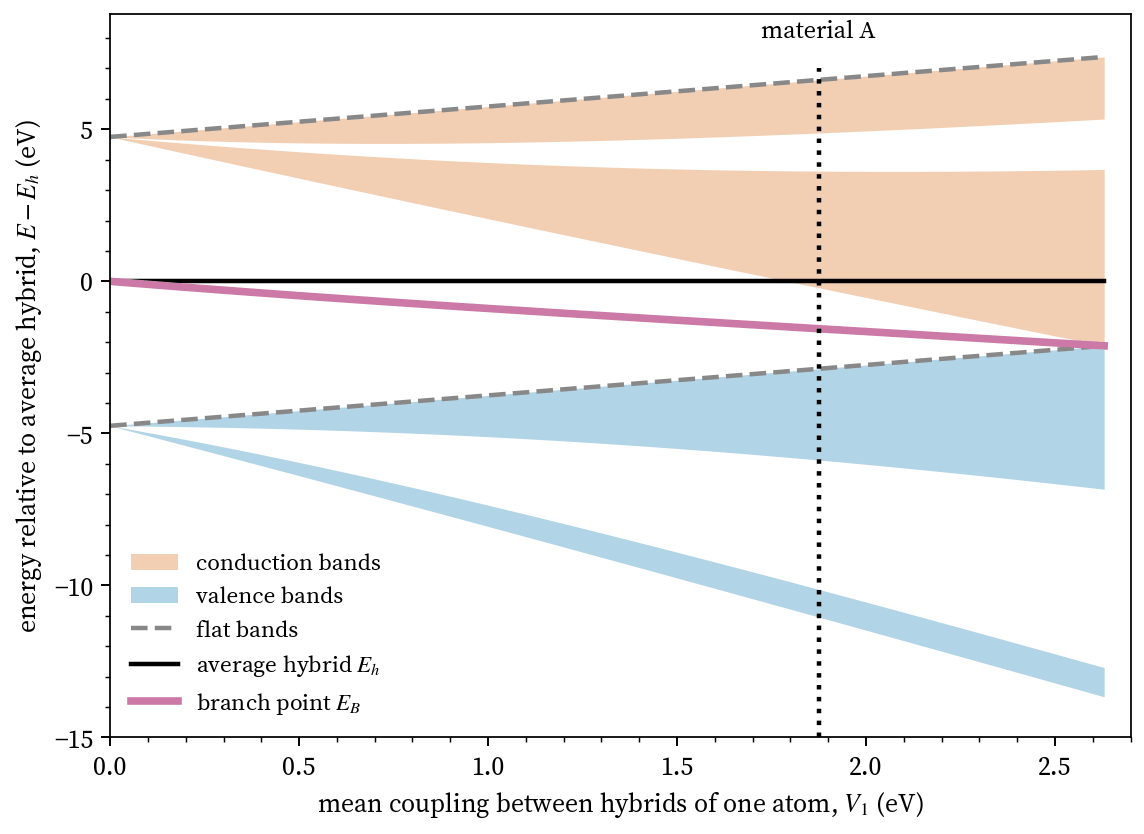

Hi Nomvula,

Yes, go ahead: you can raise the mean s–p splitting of material A from 7.5 to 9.5 eV and still keep the 0.5 eV gap you need. The horizontal axis is a quarter of that splitting, so you are moving from the dotted line to $V_1 = 9.5/4 \approx 2.4$ eV. Measure the white space between the blue and orange regions there, ignoring the pink line that runs through it.

The gap shrinks because its two edges are made of different orbitals. At the zone centre, where both edges lie, s and p states don't mix. The top of the valence bands is a bonding p state, and the bottom of the conduction bands is an antibonding s state. Pulling the atomic s levels down relative to the p levels therefore brings the empty state down towards the filled one. The gap vanishes when they meet, at the right-hand tip of the white wedge.

The left edge of the figure gives a quick estimate of where that should happen. At $V_1=0$, s and p have the same energy, and the bands collapse to two levels about 9.5 eV apart. If each extra eV of splitting simply took one eV from the gap, it would be gone at a splitting of 9.5 eV, exactly your target. Yet you have just measured a gap there.

The lower orange edge shows what keeps it open. On this energy scale the mean s level falls by 3 eV per eV of $V_1$. An edge that followed it from 4.75 eV would reach $4.75 - 3\times2.375 \approx -2.4$ eV at your target, right on the blue edge. The drawn edge is higher. In this series the anion's splitting is always 1.5 times the cation's, so the two s levels also move apart as $V_1$ grows. An antibonding level lies above the mean of its two parent levels by

$$\sqrt{V_2^2+\Delta^2},$$

where $V_2$ is the bond coupling, held fixed here, and $\Delta$ is half the difference between the parents. As $\Delta$ grows, the antibonding s state is pushed up, which undoes part of its fall. The p levels keep their separation, so the valence edge gets no such shift.

Please use this only for the model you are running, in which neighbouring atoms interact through the bond coupling alone. With all nearest-neighbour couplings included, material A starts with a gap of 1.8 eV instead of 2.7 eV, so the margin has to be recalculated.

For your input file, set the upper limit on the mean splitting to 9.9 eV. That is $V_1 \approx 2.48$ eV, a little before the tip of the wedge, where the white space is still just over 0.5 eV high.

Best,
Tarek